# How does lattice GFMC become a continuous-time walk with no time-step error?

Lattice Green's function Monte Carlo (GFMC) projects onto the ground state by applying $1-H/\Lambda$ repeatedly to a guiding function. To keep the diagonal elements positive I need $\Lambda$ above every $H_{xx}$, and the larger I make $\Lambda$, the more steps the walker spends standing still. Can $\Lambda$ be sent to infinity? What rules does the walker follow then, and why do they carry no time-step error? I would like a derivation, with numbers for a Hubbard ring of 10 sites at $U/t$ = 8.

---

## Answer

Yes. In the limit the walker waits an exponentially distributed time, accumulates a weight while it waits, and then hops. The weighted average over such walks equals the importance-sampled propagator at every finite imaginary time.

### Premises and notation

Set $\hbar=1$, so that the imaginary time $\tau$ is an inverse energy. Assume:

1. $H$ is a real symmetric matrix in a finite orthonormal basis of two or more configurations $x$.
2. $H_{x'x}\le 0$ for $x'\ne x$, and the nonzero off-diagonal elements connect every configuration to every other through some chain of hops.
3. The guiding function satisfies $\psi(x)>0$ for all $x$.

Matrices act on column vectors, so the second index is the starting configuration. With $\Psi=\mathrm{diag}\,\psi(x)$, the importance-sampled Hamiltonian is

$$\tilde H=\Psi H\Psi^{-1},\qquad \tilde H_{x'x}=\frac{\psi(x')}{\psi(x)}H_{x'x}.$$

Because $H$ is symmetric, the column sums of $\tilde H$ are the local energies:

$$e_L(x)=\frac{(H\psi)(x)}{\psi(x)}=\sum_{x'}\tilde H_{x'x}.$$

Split $\tilde H=A-K$, where $A=\mathrm{diag}\,H_{xx}$ and $K$ has zero diagonal. By premises 2 and 3, the elements $K_{x'x}=-\tilde H_{x'x}$ with $x'\neq x$ are non-negative, and each column contains a positive one. The column sums of $K$ are therefore positive:

$$\Gamma(x)=-\sum_{x'\ne x}H_{x'x}\frac{\psi(x')}{\psi(x)}=H_{xx}-e_L(x)>0.\tag{1}$$

### 1. The limit of the projector

Let $n\to\infty$ and $\Lambda\to\infty$ with $\tau=n/\Lambda$ fixed. For an eigenvalue $E$ of $H$ and $\Lambda>|E|$,

$$n\ln\left(1-\frac{E}{\Lambda}\right)=-\tau E-\frac{\tau E^2}{2\Lambda}+O(\Lambda^{-2}).$$

There are finitely many eigenvalues, so exponentiating in the eigenbasis gives the matrix statement

$$\left(1-\frac H\Lambda\right)^n=e^{-\tau H}\left[1-\frac{\tau H^2}{2\Lambda}+O(\Lambda^{-2})\right].\tag{2}$$

Multiplying by $\Psi$ on the left and $\Psi^{-1}$ on the right gives the same relation for $\tilde H$. One application of $1-H/\Lambda$ thus advances imaginary time by $1/\Lambda$.

### 2. The walk at finite $\Lambda$

Take $\Lambda$ positive and larger than every $H_{xx}$. Then $G=1-\tilde H/\Lambda$ has non-negative elements and a positive diagonal. Its column sums are

$$b(x)=1-\frac{e_L(x)}{\Lambda}>0,$$

so $p_{x'x}=G_{x'x}/b(x)$ is a normalised transition probability. In one step a walker at $x$ multiplies its weight $W$ by $b(x)$ and moves to $x'$ with probability $p_{x'x}$.

Along any path, probability times weight is the product of the elements $G_{x'x}$. Summing over the $n$-step paths from $x$ to $y$ gives $(G^n)_{yx}$.

The probabilities of hopping to $x'\ne x$ and of staying are

$$p_{x'x}=\frac{K_{x'x}}{\Lambda-e_L(x)},\qquad p_{xx}=\frac{\Lambda-H_{xx}}{\Lambda-e_L(x)}=1-\frac{\Gamma(x)}{\Lambda-e_L(x)},$$

where the last form uses (1). Given that the walker leaves, its destination has probability

$$\frac{p_{x'x}}{1-p_{xx}}=\frac{K_{x'x}}{\Gamma(x)},\tag{3}$$

which depends neither on $\Lambda$ nor on how long the walker has waited.

### 3. The limit of the walk

A time $s$ contains $m=\lfloor\Lambda s\rfloor$ steps, and $m/\Lambda\to s$. The probability of staying at $x$ through all of them is

$$p_{xx}^{\,m}=\exp\left[m\ln\left(1-\frac{\Gamma(x)}{\Lambda-e_L(x)}\right)\right]\longrightarrow e^{-s\Gamma(x)}.\tag{4}$$

The waiting time therefore has the density $\Gamma(x)e^{-s\Gamma(x)}$ and the mean $1/\Gamma(x)$. The weight collected during these steps is

$$b(x)^m=\exp\left[m\ln\left(1-\frac{e_L(x)}{\Lambda}\right)\right]\longrightarrow e^{-s\,e_L(x)}.\tag{5}$$

The step in which the hop occurs contributes one more factor $b(x)$, which tends to 1.

Equations (3) to (5) define the continuous-time walk. Start with $W=1$ and remaining time $\tau_r=\tau$, and repeat:

1. Draw $r$ uniformly from $(0,1)$ and set $s=-\ln r/\Gamma(x)$. This reproduces (4), since $s>s_0$ is equivalent to $r<e^{-s_0\Gamma(x)}$.
2. If $s\ge\tau_r$, multiply $W$ by $e^{-\tau_r e_L(x)}$ and stop at $x$.
3. Otherwise multiply $W$ by $e^{-s\,e_L(x)}$, subtract $s$ from $\tau_r$, and hop to $x'$ with probability $K_{x'x}/\Gamma(x)$.

The final weight of a path $x(u)$ is $W=\exp\left[-\int_0^\tau e_L(x(u))\,du\right]$.

### 4. Proof that there is no time-step error

Define the weighted transition matrix of these rules,

$$F_{yx}(\tau)=\mathbb E\left[W\,\delta_{y,x(\tau)}\mid x(0)=x\right].$$

The rates are bounded, so a walk makes finitely many hops with probability one. The local energies are bounded too, so $F$ is bounded on any finite time interval.

Now condition on the first hop. Either none occurs before $\tau$, or one occurs at a time $s$ and leads to $x'$, from where the walk starts afresh:

$$F_{yx}(\tau)=e^{-\tau\Gamma(x)}e^{-\tau e_L(x)}\delta_{yx}+\int_0^\tau ds\;\Gamma(x)e^{-s\Gamma(x)}\,e^{-s\,e_L(x)}\sum_{x'}\frac{K_{x'x}}{\Gamma(x)}F_{yx'}(\tau-s).$$

The prefactor $\Gamma(x)$ cancels the normalisation of the hop probability. By (1), the exponents combine to $\Gamma(x)+e_L(x)=H_{xx}$. In matrix form,

$$F(\tau)=e^{-\tau A}+\int_0^\tau F(\tau-s)\,K\,e^{-sA}\,ds.$$

Substitute $u=\tau-s$ and multiply on the right by $e^{\tau A}$:

$$F(\tau)\,e^{\tau A}=1+\int_0^\tau F(u)\,K\,e^{uA}\,du.$$

Since $F$ is bounded, this equation makes it continuous, and hence differentiable. Differentiation gives $F'+FA=FK$, that is, $F'=-F\tilde H$ with $F(0)=1$. The unique solution of this linear equation is $F=e^{-\tau\tilde H}$, or

$$\boxed{\;\mathbb E\left[W\,\delta_{y,x(\tau)}\mid x(0)=x\right]=\frac{\psi(y)}{\psi(x)}\,\langle y|e^{-\tau H}|x\rangle\;}\tag{6}$$

Under premises 1 to 3, equation (6) holds for every $\tau\ge0$ with no remainder, and no time step enters it. Since $F(\tau_2)F(\tau_1)=F(\tau_1+\tau_2)$, stopping the walk for a measurement and restarting it with the accumulated weight adds no error.

### 5. Energy and number of hops

Normalise $\langle\psi|\psi\rangle=1$ and draw the starting point from $\psi(x)^2$. Summing (6) over both end points gives

$$Z(\tau)=\mathbb E[W]=\langle\psi|e^{-\tau H}|\psi\rangle,\qquad E(\tau)=\frac{\mathbb E[W e_L(x(\tau))]}{\mathbb E[W]}=\frac{\langle\psi|He^{-\tau H}|\psi\rangle}{\langle\psi|e^{-\tau H}|\psi\rangle}.\tag{7}$$

By the law of large numbers, sample means over independent walkers converge to both expectation values.

The matrix $1-H/\Lambda$ is non-negative and irreducible, with a positive diagonal. By the Perron–Frobenius theorem its eigenvalue $1-E_0/\Lambda$ is simple, exceeds all others in modulus, and has a positive eigenvector. This ground state overlaps the positive $\psi$, so $E(\tau)\to E_0$ as $\tau\to\infty$.

Let $Z_\Lambda$ and $E_\Lambda$ denote (7) with $(1-H/\Lambda)^n$ in place of $e^{-\tau H}$. The same theorem gives $E_\Lambda\to E_0$ as $n\to\infty$. A finite $\Lambda$ therefore leaves the limiting energy unchanged, but it alters the evolution at finite $\tau$. From (2),

$$\lim_{\Lambda\to\infty}\Lambda\left(\frac{Z_\Lambda}{Z}-1\right)=-\frac{\tau}{2}\,\frac{\langle\psi|H^2e^{-\tau H}|\psi\rangle}{\langle\psi|e^{-\tau H}|\psi\rangle}.\tag{8}$$

Finally, $K_{x'x}\psi(x)^2=-\psi(x')H_{x'x}\psi(x)$ is symmetric in $x$ and $x'$. The unweighted walk thus obeys detailed balance and stays distributed as $\psi^2$. Its mean number of hops is

$$\bar n=\tau\sum_x\psi(x)^2\,\Gamma(x),\tag{9}$$

whereas the discrete walk takes $n=\Lambda\tau$ steps.

### 6. Illustration: the 10-site Hubbard ring

Take

$$H=-t\sum_{i,\sigma}\left(c^\dagger_{i+1,\sigma}c_{i\sigma}+\text{h.c.}\right)+U\sum_i n_{i\uparrow}n_{i\downarrow}$$

with periodic boundary conditions, $t>0$ and $U/t$ = 8. Order the creation operators first by spin and then by site. A hop across an interior bond has the matrix element $-t$. A hop across the closing bond passes the other $N_\sigma-1$ electrons of the same spin and has the element $-t(-1)^{N_\sigma-1}$. Premise 2 therefore holds when $N_\uparrow$ and $N_\downarrow$ are both odd.

Choose $N_\uparrow=N_\downarrow=1$. As guiding function take $\psi\propto g$ when the electrons share a site and $\psi\propto1$ otherwise, with the assumed value $g$ = 0.3.

Each configuration has four hops, and the rules depend on it through the distance $d=0,\dots,5$ between the electrons:

- At $d=0$, all four hops lead to $d=1$, each at the rate $t/g$.
- At $d=1$, two lead to $d=0$ at the rate $tg$ each, and two lead to $d=2$ at the rate $t$ each.
- At $d=2,3,4$, two lower and two raise $d$, each at the rate $t$.
- At $d=5$, all four lower $d$, each at the rate $t$.

Equations (1) and (3) then give:

| $d$ | $\Gamma/t$ | mean wait, in units of $1/t$ | $e_L/t$ | probability that the hop lowers $d$ |
|---|---|---|---|---|
| 0 | 13.3 | 0.0750 | −5.33 | 0 |
| 1 | 2.60 | 0.385 | −2.60 | 0.231 |
| 2, 3, 4 | 4 | 1/4 | −4 | 1/2 |
| 5 | 4 | 1/4 | −4 | 1 |

Summed over the configurations with a given $d$, the matrix $\tilde H$ and the starting distribution $\psi^2$ become

$$M=t\begin{pmatrix}U/t&-2g&0&0&0&0\\-4/g&0&-2&0&0&0\\0&-2&0&-2&0&0\\0&0&-2&0&-2&0\\0&0&0&-2&0&-4\\0&0&0&0&-2&0\end{pmatrix},\qquad P=\frac{1}{g^2+9}\begin{pmatrix}g^2\\2\\2\\2\\2\\1\end{pmatrix}.$$

With $\mathbf 1$ a column of ones, the expectation values in (7) are $Z=\mathbf 1^{T}e^{-\tau M}P$ and $E=\mathbf 1^{T}Me^{-\tau M}P/Z$. Replacing $e^{-\tau M}$ by $(1-M/\Lambda)^n$ gives those of the discrete walk. Evaluating these matrix expressions at $t\tau$ = 1 gives:

| $\Lambda/t$ | steps $n$ | $Z_\Lambda$ | $E_\Lambda/t$ | $(\Lambda/t)(Z_\Lambda/Z-1)$ |
|---|---|---|---|---|
| 10 | 10 | 24.423 | -3.80231 | -4.414 |
| 100 | 100 | 40.724 | -3.81065 | -6.853 |
| 1000 | 1000 | 43.404 | -3.81159 | -7.237 |
| $\infty$ | continuous time | 43.721 | -3.81169 | -7.282 |

The last entry is the right side of (8), and the entries above it approach it. The continuous-time walk yields the bottom row with a mean of $\bar n=8t\tau(g+4)/(g^2+9)$ = 3.78 hops, by (9).

The ground-state energy follows independently from the wave function $\phi(d)=\cos[k(5-d)]$. It solves the Schrödinger equation for $d\ge1$ with the energy $-4t\cos k$. At $d=0$ the equation reads $U\phi(0)-4t\phi(1)=-4t\cos k\;\phi(0)$, which reduces to

$$U\cos5k=4t\sin k\,\sin5k.$$

The root with $0<k<\pi/10$ is $k$ = 0.28612. It makes $\phi$ positive, so this is the ground state, with $E_0/t$ = -3.83738. The energy of the continuous-time walk falls from the variational value $E(0)/t$ = -3.70517 through -3.81169 at $t\tau$ = 1 to -3.83738 at $t\tau$ = 10.

The projection onto the ground state, derived from (7), is plotted for $U/t$ = 8 and $g$ = 0.3: the curve is the energy $E(\tau)$ of the continuous-time walk, and the points are $E_\Lambda$ for $\Lambda/t$ = 10 at selected times $\tau=n/\Lambda$. Both start from the variational value and tend to the same $E_0$, but the discrete walk lags behind at intermediate times. This gap is the time-step error that the limit $\Lambda\to\infty$ removes.

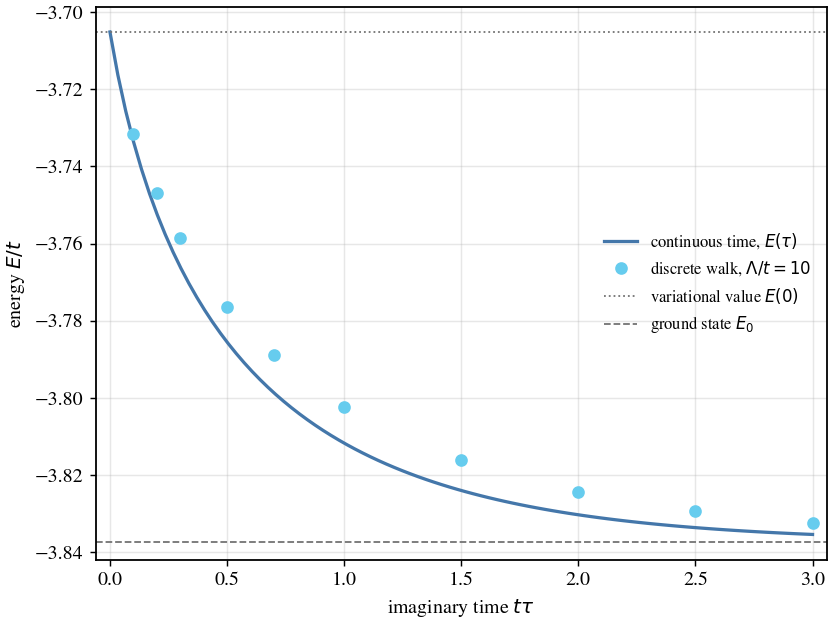

